# The pitch window of dipole imaging through an obscured pupil

## Model and conventions

A projection system with a central obscuration transmits a ring of directions. The problems below find the pitches at which the two diffraction orders that form a dipole image both fall inside that ring. They use the following premises.

- **Light.** The field is a scalar, monochromatic wave in vacuum, with wavelength $\lambda$, wavenumber $k=2\pi/\lambda$ and time factor $e^{-i\omega t}$. Intensity is the squared modulus of the field. The coordinate $z$ runs along the optical axis in the direction of travel and is measured from the plane of focus.
- **Mask.** The mask is an infinite grating of lines parallel to $y$. All lengths are referred to the wafer, so the pitch $p$ is the period of the ideal image. The mask is thin: it multiplies the incident field by a factor $t(x)$ that does not depend on the angle of incidence. This factor is 1 on bright stripes of width $fp$, with $0<f<1$, and 0 between them. One bright stripe is centred on $x=0$.
- **Pupil.** A plane wave with transverse wave vector $(k_x,k_y)$ at the wafer has the pupil coordinates $(u,v)=(k_x,k_y)/(k\,\mathrm{NA})$, where $\mathrm{NA}<1$ is the numerical aperture. The wave passes with unchanged amplitude if $\varepsilon<\sqrt{u^2+v^2}<1$ and is blocked otherwise. Thus $\varepsilon$, with $0<\varepsilon<1$, is the radius of the obscuration as a fraction of the pupil radius, and a wave on either edge counts as blocked. There are no aberrations.
- **Source.** A symmetric point dipole consists of two mutually incoherent points, the poles, whose undiffracted light arrives at $(u,v)=(\pm\sigma,0)$ with $\sigma>0$. Each pole supplies a plane wave of unit amplitude, and the image is the mean of the two intensities.
- **Contrast.** The contrast of an image is $C=(I_{\max}-I_{\min})/(I_{\max}+I_{\min})$, with the extremes taken over $x$.

## Problem 1. Where the diffraction orders land

Find the amplitude and pupil position of each diffraction order for the pole at $+\sigma$. Then write the image of the whole dipole.

### Solution

The mask factor is periodic, so it has a Fourier series $t(x)=\sum_m a_m e^{2\pi i m x/p}$. Integration over one bright stripe gives

$$
a_m=\frac1p\int_{-fp/2}^{fp/2}e^{-2\pi i m x/p}\,dx=\frac{\sin(\pi m f)}{\pi m}\quad(m\neq0),\qquad a_0=f. \tag{1}
$$

The amplitudes are real and satisfy $a_{-m}=a_m$. Both $a_0$ and $a_1$ are positive. For equal lines and spaces, $f=1/2$, we have $a_0=1/2$ and $a_1=1/\pi$, and every even order other than the zero order vanishes.

The pole at $+\sigma$ illuminates the mask with $e^{ik\,\mathrm{NA}\,\sigma x}$. Multiplying this wave by the Fourier series gives order $m$ the transverse wavenumber $k\,\mathrm{NA}\,\sigma+2\pi m/p$. Division by $k\,\mathrm{NA}$ turns that into a pupil position:

$$
u_m=\sigma+m\delta,\qquad \delta=\frac{\lambda}{p\,\mathrm{NA}}. \tag{2}
$$

The orders form a row of equally spaced points on the $u$ axis. The pitch sets the spacing $\delta$, and the illuminator sets the position of the row through $\sigma$. Order $m$ passes if

$$
\varepsilon<|u_m|<1. \tag{3}
$$

A transmitted wave has the axial wavenumber $k\gamma(u)$, where $\gamma(u)=\sqrt{1-\mathrm{NA}^2u^2}$. The field at the wafer is therefore

$$
E_+(x,z)=\sum_{m\ \text{passed}}a_m\exp\!\big[ik\big(\mathrm{NA}\,u_m x+\gamma(u_m)\,z\big)\big]. \tag{4}
$$

For the pole at $-\sigma$, order $-m$ lands at $-u_m$. It has the same amplitude, the same $\gamma$ and the same pass condition as order $m$ of the first pole. Hence $E_-(x,z)=E_+(-x,z)$, and the dipole image is

$$
I(x,z)=\tfrac12\Big(|E_+(x,z)|^2+|E_+(-x,z)|^2\Big). \tag{5}
$$

It is enough to follow the pole at $+\sigma$. All order numbers below refer to that pole.

## Problem 2. The image made by one order and by two

(a) Find the image when a single order carries light to the wafer.

(b) Find the image and its contrast when orders $0$ and $-1$ pass and no other order carries light to the wafer.

### Solution

(a) With one term in Eq. (4), $|E_+|^2=a_m^2$ at every $x$. The second pole gives the same constant. The poles are mutually incoherent, so their waves form no fringes with each other. The wafer receives a uniform exposure, and $C=0$. A pattern requires at least two transmitted orders from the same pole.

(b) Orders $0$ and $-1$ lie at $\sigma$ and $\sigma-\delta$. We call them the *working pair*. By Eq. (4), the phase of order $0$ exceeds that of order $-1$ by $\theta+\varphi$, where

$$
\theta=k\,\mathrm{NA}\,\delta\,x=\frac{2\pi x}{p},\qquad \varphi=kz\,\big[\gamma(\sigma)-\gamma(\sigma-\delta)\big]. \tag{6}
$$

One pole then gives

$$
|E_+|^2=a_0^2+a_1^2+2a_0a_1\cos(\theta+\varphi).
$$

The other pole gives the same expression with $\theta$ replaced by $-\theta$. Since $\cos(\theta+\varphi)+\cos(-\theta+\varphi)=2\cos\varphi\cos\theta$, Eq. (5) becomes

$$
I=a_0^2+a_1^2+2a_0a_1\cos\varphi\,\cos\theta. \tag{7}
$$

This image has the period of the grating. Its contrast is

$$
C=C_0\,|\cos\varphi|,\qquad C_0=\frac{2a_0a_1}{a_0^2+a_1^2}. \tag{8}
$$

For equal lines and spaces, $C_0=4\pi/(\pi^2+4)$, which is 0.906. The pitch does not appear in $C_0$. As long as the working pair forms the image alone, the contrast in focus keeps this value. When one member of the pair crosses a pupil edge and no other order enters, the contrast drops to zero.

## Problem 3. Matching the dipole to the pitch

For the two-beam image of Problem 2, find the defocus at which the contrast first vanishes. Then find the pole position that makes the image independent of defocus.

### Solution

Defocus shifts the fringes of one pole by $-\varphi p/(2\pi)$ and those of the other pole by the opposite amount. At $|\varphi|=\pi/2$ the two patterns are half a period apart and add to a constant.

To express $\varphi$ through the pole position, multiply and divide the difference of square roots in Eq. (6) by their sum. The numerator becomes $\mathrm{NA}^2[(\sigma-\delta)^2-\sigma^2]$, so

$$
\varphi=kz\,\frac{\mathrm{NA}^2\,\delta\,(\delta-2\sigma)}{\gamma(\sigma)+\gamma(\sigma-\delta)}. \tag{9}
$$

Setting $|\varphi|=\pi/2$ gives the first zero of contrast at $z=\pm z_0$, with

$$
z_0=\frac{\lambda\,\big[\gamma(\sigma)+\gamma(\sigma-\delta)\big]}{4\,\mathrm{NA}^2\,\delta\,|\delta-2\sigma|}. \tag{10}
$$

Because $\delta>0$, Eq. (9) vanishes for all $z$ if and only if $\sigma$ equals

$$
\sigma_*=\frac{\delta}{2}=\frac{\lambda}{2p\,\mathrm{NA}}. \tag{11}
$$

We call this the *matched dipole*. It puts the working pair at $+\sigma_*$ and $-\sigma_*$. The two waves then make equal angles with the axis and gain equal phase along $z$, so the two-beam contrast is $C_0$ in every plane. Since $\sigma_*$ depends on $p$, each pitch has its own matched dipole.

## Problem 4. The pitch window

(a) With the dipole matched to each pitch, find the pitches for which both orders of the working pair pass.

(b) Show that no other source position produces a pattern at or below the lower limit.

### Solution

(a) Both orders lie at the distance $\sigma_*$ from the pupil centre. Their two pass conditions, Eq. (3), reduce to one:

$$
\varepsilon<\frac{\lambda}{2p\,\mathrm{NA}}<1.
$$

The right-hand inequality keeps the pair inside the outer edge and gives $p>\lambda/(2\,\mathrm{NA})$. The left-hand inequality keeps it outside the obscuration and gives $p<\lambda/(2\varepsilon\,\mathrm{NA})$. Each step is reversible. With a matched point dipole, both orders therefore pass if and only if

$$
\boxed{\;p_{\min}=\frac{\lambda}{2\,\mathrm{NA}}<p<\frac{\lambda}{2\varepsilon\,\mathrm{NA}}=p_{\max}\;} \tag{12}
$$

As the pitch grows from $p_{\min}$, the two orders move inward from opposite sides of the outer edge. They reach the obscuration together at $p_{\max}$.

The ratio of the limits is $p_{\max}/p_{\min}=1/\varepsilon$. Raising the numerical aperture at fixed $\varepsilon$ lowers both limits by the same factor. Shrinking the obscuration at fixed numerical aperture raises the upper limit and leaves the lower one in place. As $\varepsilon\to0$, the upper limit goes to infinity.

(b) A source point anywhere in the pupil plane produces a row of orders parallel to the $u$ axis, with the spacing $\delta$ of Eq. (2). For $p\le p_{\min}$ this spacing is at least 2, the diameter of the pupil. Two points strictly inside the outer edge are less than 2 apart, so at most one order passes. By Problem 2(a), each source point then contributes a constant. A sum over mutually incoherent source points is constant as well.

## Problem 5. The other orders of a matched dipole

(a) In which part of the window is the working pair alone in the pupil?

(b) Take $f=1/2$ and $\varepsilon<1/3$. Find the image for $\max(\varepsilon,1/5)<\sigma_*<1/3$.

(c) Find the image beyond the upper limit of the window, for $1/5\le\sigma_*\le\varepsilon<1/3$.

### Solution

(a) With $\delta=2\sigma_*$, Eq. (2) reads

$$
u_m=(2m+1)\,\sigma_*.
$$

After the working pair come orders $+1$ and $-2$ at $\pm3\sigma_*$, then orders $+2$ and $-3$ at $\pm5\sigma_*$. Inside the window $\sigma_*>\varepsilon$, so none of them can fall on the obscuration. They all miss the pupil if and only if $3\sigma_*\ge1$, that is, for

$$
p\le p_{\mathrm{two}}=\frac{3\lambda}{2\,\mathrm{NA}}. \tag{13}
$$

If $\varepsilon\ge1/3$, then $p_{\max}\le p_{\mathrm{two}}$ and the whole window gives two-beam images. If $\varepsilon<1/3$, the window has an upper part, $p_{\mathrm{two}}<p<p_{\max}$, in which further orders enter.

(b) In this range the orders at $\pm\sigma_*$ and $\pm3\sigma_*$ pass, while those at $\pm5\sigma_*$ and beyond do not. Since $a_2=0$ for $f=1/2$, three beams remain: orders $-1$, $0$ and $+1$. Taking out the phase of the zero order gives

$$
|E_+|^2=\big|a_0+a_1e^{-i\theta}+a_1e^{i(\theta+\psi)}\big|^2,\qquad \psi=kz\,\big[\gamma(3\sigma_*)-\gamma(\sigma_*)\big].
$$

The three cross terms are $2a_0a_1\cos\theta$, $2a_0a_1\cos(\theta+\psi)$ and $2a_1^2\cos(2\theta+\psi)$. Averaging over the two poles gives

$$
I=a_0^2+2a_1^2+2a_0a_1(1+\cos\psi)\cos\theta+2a_1^2\cos\psi\,\cos2\theta. \tag{14}
$$

In focus this equals $(a_0+2a_1\cos\theta)^2$. Because $a_0<2a_1$, it has zeros, and the contrast is 1.

The third beam makes the image depend on focus although the dipole is matched. The term with period $p$ first vanishes at $|\psi|=\pi$, that is, at $z=\pm z_1$ with

$$
z_1=\frac{\lambda}{2\,\big[\gamma(\sigma_*)-\gamma(3\sigma_*)\big]}. \tag{15}
$$

In those planes the remaining fringes have the period $p/2$.

(c) Now the working pair is blocked by the obscuration. Since $\varepsilon<3\sigma_*<1$ and $5\sigma_*\ge1$, orders $+1$ and $-2$ pass alone. They lie symmetrically about the centre and are three order spacings apart, so

$$
I=a_1^2+a_2^2+2a_1a_2\cos3\theta. \tag{16}
$$

This image has no component of period $p$. For $f=1/2$ it is the uniform exposure $a_1^2$.

## Problem 6. One fixed dipole for several pitches

Equation (12) lets the poles move with the pitch. Now hold $\sigma$ fixed, with $\varepsilon<\sigma<1$, as for gratings of different pitch exposed with one illuminator setting. For which pitches does the working pair pass?

### Solution

The zero order stays at $\sigma$ and passes at every pitch. Order $-1$ lies at $\sigma-\delta$ and moves toward the zero order as the pitch grows. It can pass on either side of the obscuration.

On the side opposite the zero order, the condition is $-1<\sigma-\delta<-\varepsilon$. This is $\sigma+\varepsilon<\delta<\sigma+1$, or

$$
\frac{\lambda}{(1+\sigma)\,\mathrm{NA}}<p<\frac{\lambda}{(\sigma+\varepsilon)\,\mathrm{NA}}. \tag{17}
$$

Order $-1$ falls on the obscuration when $|\sigma-\delta|\le\varepsilon$. This defines a blocked band of pitches,

$$
\frac{\lambda}{(\sigma+\varepsilon)\,\mathrm{NA}}\le p\le\frac{\lambda}{(\sigma-\varepsilon)\,\mathrm{NA}}. \tag{18}
$$

On the same side as the zero order, it passes when $\sigma-\delta>\varepsilon$, or

$$
p>\frac{\lambda}{(\sigma-\varepsilon)\,\mathrm{NA}}. \tag{19}
$$

Because $1+\sigma<2$ and $\sigma+\varepsilon>2\varepsilon$, the interval (17) lies strictly inside the window (12). No single dipole setting covers that whole window with its pair on opposite sides of the obscuration.

Equations (17) to (19) concern the working pair. Order $+1$ passes when $\sigma+\delta<1$, that is, for $p>\lambda/[(1-\sigma)\,\mathrm{NA}]$. At those pitches it interferes with the zero order at the period $p$, whether or not order $-1$ passes.

## Problem 7. What the upper limit means

Let $\sigma$ take any value, matched or not, with the poles on the $u$ axis. For which pitches can the working pair be passed (a) on opposite sides of the obscuration and (b) on the same side? (c) When do these two ranges cover all pitches above $p_{\min}$?

### Solution

(a) On opposite sides, the spacing of the pair is the sum of two distances from the centre, $\delta=|u_0|+|u_{-1}|$. Each distance lies between $\varepsilon$ and 1, so $2\varepsilon<\delta<2$. This is the window (12) again. Conversely, the matched dipole passes the pair on opposite sides at every pitch in that window. The window is therefore the full set of pitches at which a dipole on the $u$ axis can make the pair straddle the obscuration. At $p_{\max}$ the order spacing equals the diameter of the obscuration.

(b) On the same side, the conditions are $\sigma-\delta>\varepsilon$ and $\sigma<1$, or

$$
\varepsilon+\delta<\sigma<1. \tag{20}
$$

Such a $\sigma$ exists if and only if $\delta<1-\varepsilon$: the order spacing must fit within the width of the ring. In terms of pitch,

$$
p>p_{\mathrm{same}}=\frac{\lambda}{(1-\varepsilon)\,\mathrm{NA}}. \tag{21}
$$

Here $\delta<\sigma$, so the dipole is not matched. By Eq. (9), the relative phase of the pair changes with defocus.

(c) The two ranges overlap when $p_{\mathrm{same}}<p_{\max}$. This means $2\varepsilon<1-\varepsilon$, or $\varepsilon<1/3$. In that case each pitch above $p_{\min}$ has a dipole setting that passes the pair. For $\varepsilon\ge1/3$, no dipole on the $u$ axis passes the pair at pitches from $p_{\max}$ to $p_{\mathrm{same}}$.

## Problem 8. Poles of finite size

Replace each pole by a disc of mutually incoherent points, with radius $r$ in pupil coordinates and with its rim included. Centre the discs at $(\pm\sigma_*,0)$. For which pitches does the working pair pass for every source point?

### Solution

A source point at $(\sigma_*+\xi,\eta)$, with $\xi^2+\eta^2\le r^2$, has its zero order at that position and its order $-1$ at $(-\sigma_*+\xi,\eta)$. The two orders thus fill two discs of radius $r$, centred at $(\pm\sigma_*,0)$.

In either disc, the distance from the pupil centre ranges from $\max(0,\sigma_*-r)$ to $\sigma_*+r$. Both discs lie within the ring if and only if $\varepsilon+r<\sigma_*<1-r$. Inserting Eq. (11) gives

$$
\frac{\lambda}{2(1-r)\,\mathrm{NA}}<p<\frac{\lambda}{2(\varepsilon+r)\,\mathrm{NA}}. \tag{22}
$$

A finite pole radius narrows the window from both ends, and $r\to0$ restores Eq. (12). The interval is empty for $r\ge(1-\varepsilon)/2$, where the diameter of a pole reaches the width of the ring.

## Problem 9. A two-mirror EUV tool

A two-mirror projection system has a numerical aperture of 0.3 and an obscuration fraction $\varepsilon$ of 0.3. It works at a wavelength of 13.5 nm. Represent it by the ring-shaped pupil defined at the start, and take equal lines and spaces.

(a) Find the pitch window for matched point dipoles and its two-beam part.

(b) Describe the matched images at pitches of 20, 30, 45, 60, 70 and 90 nm.

(c) Fix $\sigma$ at 0.6. Find the pitches at which the working pair passes, and examine the gratings of 30, 45 and 60 nm pitch.

(d) Find the dipole settings that pass the working pair at a pitch of 90 nm.

(e) Find the window for disc-shaped poles with an assumed radius $r$ of 0.1, and compare it with the window for point poles.

### Solution

(a) The length $\lambda/\mathrm{NA}$ is 45 nm. Equation (12) gives the window

**22.5 nm < $p$ < 75 nm.**

The corresponding half-pitches run from 11.25 nm to 37.5 nm, and the ratio of the limits is 3.33.

Since $\varepsilon<1/3$, the two-beam part ends inside the window, at a pitch $p_{\mathrm{two}}$ of 67.5 nm. Since also $\varepsilon>1/5$, the three-beam image (14) holds throughout the rest of the window.

(b) Equation (11) gives the pole positions. Comparing $\sigma_*$, $3\sigma_*$ and $5\sigma_*$ with the two pupil edges identifies the orders that carry light to the wafer.

| Pitch (nm) | $\sigma_*$ | $3\sigma_*$ | Orders carrying light | Contrast in focus |
|---|---|---|---|---|
| 20 | 1.125 | 3.375 | none | no light |
| 30 | 0.750 | 2.250 | $0,\,-1$ | 0.906 |
| 45 | 0.500 | 1.500 | $0,\,-1$ | 0.906 |
| 60 | 0.375 | 1.125 | $0,\,-1$ | 0.906 |
| 70 | 0.321 | 0.964 | $0,\,-1,\,+1$ | 1 |
| 90 | 0.250 | 0.750 | $+1$ | 0 |

At 20 nm the pair lies beyond the outer edge. The next three pitches give two-beam images that do not depend on defocus. At 70 nm the pair still passes, but order $+1$ has entered. By Eq. (15), the component of period $p$ then vanishes at a defocus of 177 nm on either side of focus.

At 90 nm the pair falls on the obscuration, and Eq. (16) gives a uniform intensity of 0.101. The matched image stays uniform from $p_{\max}$ up to $5\lambda/(2\,\mathrm{NA})$, which is 112.5 nm.

(c) This dipole is matched to a pitch of 37.5 nm. By Eq. (17), the pair passes on opposite sides of the obscuration between 28.1 nm and 50 nm. By Eq. (18), order $-1$ is blocked from 50 nm to 150 nm, and above that band it passes on the same side as the zero order. Order $+1$ enters above 112.5 nm.

Equations (2), (8) and (10) give the following values.

| Pitch (nm) | $u_{-1}$ | Contrast in focus | $z_0$ (nm) |
|---|---|---|---|
| 30 | -0.90 | 0.906 | 162 |
| 45 | -0.40 | 0.906 | 371 |
| 60 | -0.15 | 0 | no fringes |

At the first two pitches the pair is alone in the pupil. The contrast in focus equals that of the matched dipole, but it now falls to zero at a finite defocus.

At 60 nm, order $-1$ falls on the obscuration. Order $-2$ lies within the ring, at $u$ = -0.90, but has zero amplitude for equal lines and spaces. Orders $+1$ and $-3$ lie beyond the outer edge. The zero order arrives alone and gives a uniform exposure. This pitch lies inside the window of part (a), yet this setting does not image it. Moving the poles to the matched value of 0.375 restores the contrast $C_0$.

(d) Equation (21) gives a $p_{\mathrm{same}}$ of 64.3 nm, which is below $p_{\max}$. At a pitch of 90 nm the order spacing $\delta$ is 0.50. By Eq. (20), any $\sigma$ strictly between 0.80 and 1 passes the pair on one side of the obscuration. The pair can thus be transmitted at this pitch, with a relative phase that depends on defocus.

The window between $p_{\min}$ and $p_{\max}$ narrows from above as the obscuration grows, as the plot of the limiting pitches against $\varepsilon$ shows for a wavelength of 13.5 nm and a numerical aperture of 0.3. The lines for $p_{\max}$, $p_{\mathrm{two}}$ and $p_{\mathrm{same}}$ meet at $\varepsilon=1/3$, and this tool, with $\varepsilon$ of 0.3, lies just to the left, where the same-side range above $p_{\mathrm{same}}$ overlaps the window. To the right of that point the whole window gives two-beam images, but a gap opens between $p_{\max}$ and $p_{\mathrm{same}}$ in which no dipole on the $u$ axis passes the working pair.

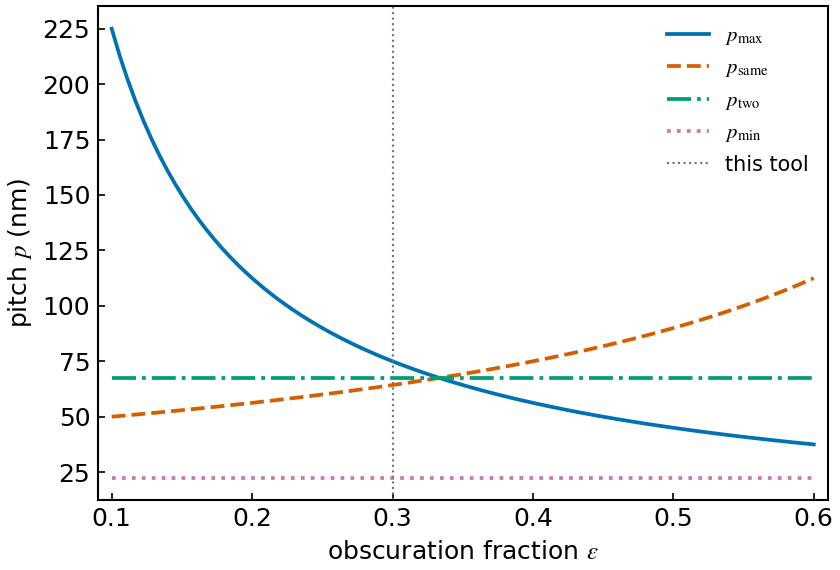

(e) For the assumed pole radius, Eq. (22) gives a model window from 25 nm to 56.25 nm in which every source point delivers both orders. As the poles shrink to points, this interval widens to the window of the matched point dipole, 22.5 nm < $p$ < 75 nm.